\subsection*{The statement and its premises}

\textbf{Student.} The Abrikosov parameter is a ratio of averages over one cell of the vortex lattice, and you claim that it is a lattice sum,
\begin{equation}\label{claim}
\beta_A\equiv\frac{\langle|\psi|^4\rangle}{\langle|\psi|^2\rangle^2}
=\sum_{\mathbf K}\exp\Bigl(-\frac{K^2S}{4\pi}\Bigr),
\end{equation}
where $S$ is the cell area and $\mathbf K$ runs over the reciprocal lattice, zero included. The right-hand side is pure geometry. Where did the order parameter go?

\textbf{Lecturer.} Three premises fix its shape. The first is a uniform induction $B$, with $\psi$ independent of $z$. Measure lengths in units of $\ell=(\Phi_0/2\pi B)^{1/2}$, where $\Phi_0$ is the superconducting flux quantum. For negatively charged pairs, a field along $-z$ and the gauge $\mathbf A=By\,\hat{\mathbf x}$, the kinetic momentum in units of $\hbar/\ell$ is
\begin{equation}
\Pi_x=-i\partial_x+y,\qquad \Pi_y=-i\partial_y,\qquad [\Pi_x,\Pi_y]=i .
\end{equation}
Then $b=(\Pi_x+i\Pi_y)/\sqrt2$ obeys $[b,b^\dagger]=1$, and $\Pi^2=2b^\dagger b+1$. The second premise is that $\psi$ lies in the lowest Landau level, $b\psi=0$, so that it solves the linearized Ginzburg--Landau equation at the upper critical field.

\textbf{Student.} The third cannot be that $\psi$ is periodic, because $\Pi_x$ contains $y$.

\textbf{Lecturer.} It is periodic up to a gauge transformation. The magnetic translations
\begin{equation}\label{T}
(T_{\mathbf d}\psi)(\mathbf r)=e^{id_y(x+d_x/2)}\,\psi(\mathbf r+\mathbf d)
\end{equation}
commute with both components of $\boldsymbol\Pi$. Applying two in succession gives
\begin{equation}\label{TT}
T_{\mathbf d}T_{\mathbf d'}=e^{i\,\mathbf d\wedge\mathbf d'/2}\,T_{\mathbf d+\mathbf d'},
\qquad \mathbf d\wedge\mathbf d'=d_xd'_y-d_yd'_x .
\end{equation}
The third premise is a Bravais lattice with one flux quantum per cell, $S=\mathbf a_1\wedge\mathbf a_2=2\pi$. The two primitive translations then commute, and we require $T_{\mathbf a_j}\psi=e^{i\theta_j}\psi$ with real $\theta_j$. This makes $|\psi|^2$ periodic.

The same area ties the two lattices together. For lattice vectors $\mathbf R$ and $\mathbf R'$, the product $(\hat{\mathbf z}\times\mathbf R)\cdot\mathbf R'=\mathbf R\wedge\mathbf R'$ is a multiple of $2\pi$. The vectors $\hat{\mathbf z}\times\mathbf R$ therefore belong to the reciprocal lattice, and they exhaust it because their cell area $2\pi$ equals $(2\pi)^2/S$. In these units the reciprocal lattice is the direct lattice turned through a right angle, and the claim reads $\beta_A=\sum_{\mathbf K}e^{-K^2/2}$.

\subsection*{First route: build the state and integrate}

\textbf{Student.} You have two unknown phases $\theta_j$. Why should the answer not depend on them?

\textbf{Lecturer.} By \eqref{TT}, replacing $\psi$ by $T_{\mathbf d}\psi$ adds $\mathbf a_j\wedge\mathbf d$ to $\theta_j$. Since the $\mathbf a_j$ are linearly independent, some $\mathbf d$ cancels both phases. The density is shifted rigidly, which leaves $\beta_A$ unchanged. So set $\theta_j=0$ and write
\begin{equation}
\mathbf a_1=L(1,0),\qquad \mathbf a_2=L(u,v),\qquad L^2v=2\pi,\qquad k\equiv\frac{2\pi}{L}=Lv ,
\end{equation}
with $v>0$ and $k^2=2\pi v$.

The condition along $\mathbf a_1$ makes $\psi$ a Fourier series in $e^{iknx}$. The equation $b\psi=0$ says that the coefficient $f_n(y)$ obeys $f_n'=-(y+kn)f_n$, so $f_n=c_n e^{-(y+kn)^2/2}$. The condition along $\mathbf a_2$ is $e^{ikx+i\pi u}\psi(\mathbf r+\mathbf a_2)=\psi(\mathbf r)$, and it gives $c_{n+1}=c_ne^{i\pi u(2n+1)}$. Up to a constant factor,
\begin{equation}\label{psi}
\psi=\sum_{n=-\infty}^{\infty}\exp\Bigl[i\pi un^2+iknx-\tfrac12(y+kn)^2\Bigr].
\end{equation}

\textbf{Student.} Those Gaussians spill out of the cell. Integrating them over a finite height will produce error functions.

\textbf{Lecturer.} The sum over $n$ joins the pieces. Take as the cell the rectangle $0\le x<L$, $0\le y<k$. The average over $x$ removes the cross terms of $|\psi|^2$, and the shifted intervals in $y$ cover the real line once:
\begin{equation}\label{two}
\langle|\psi|^2\rangle=\frac1k\sum_n\int_0^k e^{-(y+kn)^2}\,dy=\frac{\sqrt\pi}{k}.
\end{equation}
In $|\psi|^4$ let $n_1,n_2$ label the two factors $\psi$, and $n_3,n_4$ the two factors $\psi^*$. The average over $x$ imposes $n_1+n_2=n_3+n_4$. Each solution occurs once in
\begin{equation}
n_1=n,\qquad n_2=n+p+q,\qquad n_3=n+p,\qquad n_4=n+q ,
\end{equation}
with integers $n,p,q$. The phase is $\pi u(n_1^2+n_2^2-n_3^2-n_4^2)=2\pi upq$, and completing the square gives
\begin{equation}
\frac12\sum_{j=1}^4(y+kn_j)^2=2\Bigl[y+k\Bigl(n+\frac{p+q}{2}\Bigr)\Bigr]^2+\pi v(p^2+q^2).
\end{equation}
The sum over $n$ again extends the integral to the real line, where it equals $\sqrt{\pi/2}$. Divide by the cell height $k$ and by the square of \eqref{two}. The prefactor becomes $k/\sqrt{2\pi}=\sqrt v$, so
\begin{equation}\label{mixed}
\beta_A(u,v)=\sqrt v\sum_{p,q}e^{-\pi v(p^2+q^2)}\,e^{2\pi iupq}.
\end{equation}

\textbf{Student.} That is not what you promised. It has a prefactor and oscillating terms, whereas every term of \eqref{claim} is positive.

\textbf{Lecturer.} Apply Poisson summation to the index $p$ at fixed $q$. For a Gaussian it reads
\begin{equation}
\sqrt v\sum_p e^{-\pi vp^2+2\pi ipuq}=\sum_m e^{-\pi(m+uq)^2/v}.
\end{equation}
After renaming $q$ as $n$,
\begin{equation}\label{direct}
\beta_A=\sum_{m,n}\exp\Bigl\{-\frac{\pi}{v}\bigl[(m+un)^2+v^2n^2\bigr]\Bigr\}=\sum_{\mathbf R}e^{-R^2/2},
\end{equation}
where $\mathbf R=m\mathbf a_1+n\mathbf a_2$ and $L^2=2\pi/v$ was used. Rotation through a right angle preserves lengths, so this is $\sum_{\mathbf K}e^{-K^2/2}$. Restoring units turns the exponent into $-K^2\ell^2/2$, and $\ell^2=S/2\pi$ gives \eqref{claim}.

\subsection*{Second route: operator algebra and Parseval's theorem}

\textbf{Student.} The reciprocal lattice entered that calculation at the last step, as a relabelling. Can you get the sum without the series \eqref{psi}, and show what a single term means?

\textbf{Lecturer.} Each term is the squared modulus of a Fourier coefficient of the density. Define
\begin{equation}
\rho_{\mathbf K}=\frac{\langle\psi^*e^{-i\mathbf K\cdot\mathbf r}\psi\rangle}{\langle|\psi|^2\rangle}.
\end{equation}
Parseval's theorem for the smooth periodic function $|\psi|^2$ states that
\begin{equation}\label{parseval}
\beta_A=\sum_{\mathbf K}|\rho_{\mathbf K}|^2 .
\end{equation}
So we need the expectation value of a plane wave. Split the position into a guiding centre $\mathbf G$ and a cyclotron coordinate $\boldsymbol\eta$:
\begin{equation}
\mathbf r=\mathbf G+\boldsymbol\eta,\qquad
\boldsymbol\eta=(-\Pi_y,\Pi_x),\qquad
\mathbf G=(x-i\partial_y,\;i\partial_x).
\end{equation}
Both components of $\mathbf G$ commute with both components of $\boldsymbol\Pi$, and hence
\begin{equation}
e^{-i\mathbf K\cdot\mathbf r}=e^{-i\mathbf K\cdot\boldsymbol\eta}\,e^{-i\mathbf K\cdot\mathbf G}.
\end{equation}

\textbf{Student.} But the components of $\mathbf G$ do not commute with each other, so $\psi$ cannot have a definite guiding centre. How can you evaluate the second factor?

\textbf{Lecturer.} We need the exponential to have a definite value, and it does. Use the Baker--Campbell--Hausdorff identity $e^{P+Q}=e^Pe^Qe^{-[P,Q]/2}$, valid when $[P,Q]$ is a number. With $P=iK_xx$ and $Q=K_x\partial_y-K_y\partial_x$ the commutator is $iK_xK_y$, and comparison with \eqref{T} shows that
\begin{equation}
e^{i\mathbf K\cdot\mathbf G}=T_{\hat{\mathbf z}\times\mathbf K}.
\end{equation}
For a reciprocal vector $\mathbf K$, the displacement $\hat{\mathbf z}\times\mathbf K$ is a lattice vector. By \eqref{TT} its translation is a product of primitive translations and their inverses, times a phase. Therefore $e^{-i\mathbf K\cdot\mathbf G}\psi=e^{i\chi_{\mathbf K}}\psi$ with real $\chi_{\mathbf K}$, whatever the $\theta_j$ are.

For the other factor, express $\boldsymbol\eta$ through the ladder operators:
\begin{equation}
\mathbf K\cdot\boldsymbol\eta=wb+w^*b^\dagger,\qquad w=\frac{K_y+iK_x}{\sqrt2},\qquad |w|^2=\frac{K^2}{2}.
\end{equation}
The same identity puts the exponential in normal order,
\begin{equation}\label{normal}
e^{-i\mathbf K\cdot\boldsymbol\eta}=e^{-K^2/4}\,e^{-iw^*b^\dagger}e^{-iwb}.
\end{equation}
Since $b\psi=0$, the last exponential leaves $\psi$ unchanged. The one containing $b^\dagger$ does the same when it acts to the left.

\textbf{Student.} Acting to the left means integrating by parts, and your average is over a finite cell. What about the boundary terms?

\textbf{Lecturer.} Consider the functions that have the same eigenvalues of $T_{\mathbf a_1}$ and $T_{\mathbf a_2}$ as $\psi$. The operator $\boldsymbol\Pi$ maps this space into itself, because it commutes with the translations. For any two members $\phi_1$ and $\phi_2$ the gauge phases cancel in $\phi_1^*\phi_2$, which is thus periodic. Boundary terms from opposite edges cancel, and $b^\dagger$ is the adjoint of $b$ under the cell average. We obtain
\begin{equation}
\rho_{\mathbf K}=e^{i\chi_{\mathbf K}}e^{-K^2/4},
\qquad\text{or, with units restored,}\qquad
|\rho_{\mathbf K}|=\exp\Bigl(-\frac{K^2S}{8\pi}\Bigr).
\end{equation}
Squaring in \eqref{parseval} removes the phases and turns $8\pi$ into $4\pi$. That is \eqref{claim} again.

\subsection*{The triangular lattice}

\textbf{Student.} The formula holds for every cell shape, so it has not yet selected a lattice.

\textbf{Lecturer.} The free energy selects it. At fixed uniform $B$, take the Ginzburg--Landau density $\alpha|\psi|^2+\frac g2|\psi|^4+\hbar^2|\boldsymbol\Pi\psi|^2/2m^*\ell^2$, with pair mass $m^*$ and $g>0$. In the lowest level $\langle|\boldsymbol\Pi\psi|^2\rangle=\langle|\psi|^2\rangle$, so its average is
\begin{equation}
f=-\epsilon\langle|\psi|^2\rangle+\frac g2\beta_A\langle|\psi|^2\rangle^2,
\qquad \epsilon=-\alpha-\frac{\hbar^2}{2m^*\ell^2}.
\end{equation}
Below the upper critical field $\epsilon>0$, and minimizing over the amplitude gives $f=-\epsilon^2/2g\beta_A$. The smallest $\beta_A$ has the lowest energy.

The square lattice has $u=0$, $v=1$, and the triangular lattice has $u=1/2$, $v=v_0\equiv\sqrt3/2$. Equation \eqref{direct} gives
\begin{align}
\beta_{\rm sq}&=\sum_{m,n}e^{-\pi(m^2+n^2)}=1.1803,\\
\beta_{\rm tr}&=\sum_{m,n}\exp\Bigl[-\frac{2\pi}{\sqrt3}(m^2+mn+n^2)\Bigr]=1.1596.
\end{align}
The origin and the six shortest vectors of the triangular lattice already contribute $1+6e^{-2\pi/\sqrt3}=1.1595$. Its condensation energy $|f|$ exceeds that of the square lattice by 1.8 percent.

\textbf{Student.} You compared two lattices. Some oblique one might beat both.

\textbf{Lecturer.} Choose $\mathbf a_1$ as a shortest lattice vector. By adding multiples of $\mathbf a_1$ to $\mathbf a_2$ and reflecting if necessary, we can arrange $0\le u\le1/2$ and $u^2+v^2\ge1$, so that $v\ge v_0$. From \eqref{mixed},
\begin{equation}
\partial_u\beta_A=-8\pi\sqrt v\sum_{p,q\ge1}pq\,e^{-\pi v(p^2+q^2)}\sin(2\pi upq).
\end{equation}
Write $N=p^2+q^2$. For $0<u<1/2$ we have $|\sin(2\pi upq)|\le pq\sin(2\pi u)$. Relative to the term $p=q=1$, all the others together are therefore bounded by
\begin{equation}
\delta_1=\sum_{p,q\ge1}p^2q^2e^{-\pi v(N-2)}-1 .
\end{equation}
This decreases with $v$ and equals 0.0023 at $v_0$. Since $\delta_1<1$, the derivative is negative, and the minimum lies on the line $u=1/2$. On that line
\begin{equation}
\partial_v\bigl(\sqrt v\,\partial_v\beta_A\bigr)=\sum_{p,q}(-1)^{pq}\,\pi N\bigl(\pi Nv-\tfrac32\bigr)e^{-\pi Nv}.
\end{equation}
Because $\pi v_0>3/2$, the negative terms are those with $p$ and $q$ both odd. Their total magnitude, divided by the sum of the four terms with $N=1$, is
\begin{equation}
\delta_2=\sum_{p,q=1,3,5,\dots}N\,\frac{\pi Nv-3/2}{\pi v-3/2}\,e^{-\pi v(N-1)} .
\end{equation}
Each term decreases with $v$, and $\delta_2=0.425<1$ at $v_0$. Hence $\sqrt v\,\partial_v\beta_A$ increases for $v\ge v_0$.

It starts from zero. In \eqref{direct} we have $\partial_vR^2=(R_y^2-R_x^2)/v$, and $R_y^2-R_x^2$ sums to zero over each sixfold star of the triangular lattice. So $\partial_v\beta_A>0$ for $v>v_0$, and the triangular lattice is the minimum among Bravais lattices.

The plot below shows the lattice sum \eqref{direct} as a function of $v$ for $u=0$, $1/4$ and $1/2$. The square lattice, at $v=1$ with $\beta_{\rm sq}=1.1803$, is the best of the rectangular cells $u=0$, but shearing the cell towards $u=1/2$ lowers $\beta_A$ at every $v$ shown. The lowest curve starts from $\beta_{\rm sq}$ at $v=1/2$, where the lattice is again square, and falls to the triangular value $\beta_{\rm tr}=1.1596$ at $v_0$ before it rises.

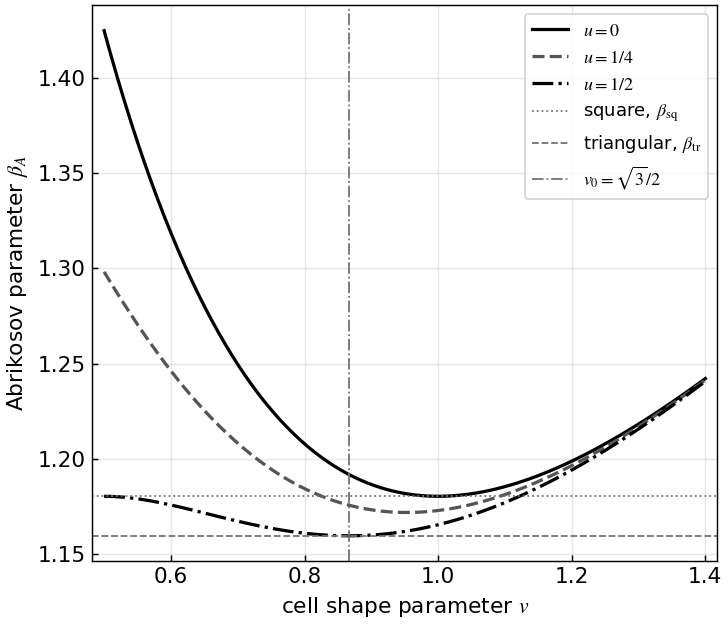

\subsection*{What each route assumes}

\textbf{Student.} Both routes start from the same three premises. In what sense are they independent?

\textbf{Lecturer.} They share those premises and the rotation that relates the two lattices, and neither uses a result of the other. The first route works in a particular gauge, with an origin chosen to remove the $\theta_j$. It interchanges sums and integrals and uses Poisson summation, both justified by the Gaussian decay of the terms. It also constructs the state, and so proves that the state exists and is unique up to a constant factor and a magnetic translation.

The second route takes the existence of a smooth, nonzero state as given. It needs the commutators, the cancellation of boundary terms and Parseval's theorem. It never solves for $\psi$, and it delivers the modulus of each Fourier coefficient as well as the sum of their squares.

\textbf{Student.} Then where would each route notice if I changed a premise?

\textbf{Lecturer.} The uniform field makes the equation for $f_n$ that of a Gaussian in the first route, and makes $[\Pi_x,\Pi_y]$ a number in the second.

The lowest level supplies that first-order equation in the first route, and reduces the operator product in \eqref{normal} to unity in the second. For the next level, $b^\dagger\psi$, the product has expectation value $1-|w|^2$, so each Fourier coefficient gains a factor $1-K^2/2$.

With $s>1$ flux quanta per cell, the recurrence of the first route links $c_{n+s}$ to $c_n$ and leaves $s$ coefficients free. In the second, the vectors $\hat{\mathbf z}\times\mathbf K$ become $\mathbf R/s$, and $\psi$ need not be an eigenfunction of those translations. Equation \eqref{claim} and the triangular minimum are thus established for lowest-level states in a uniform field, on Bravais lattices with one flux quantum per cell.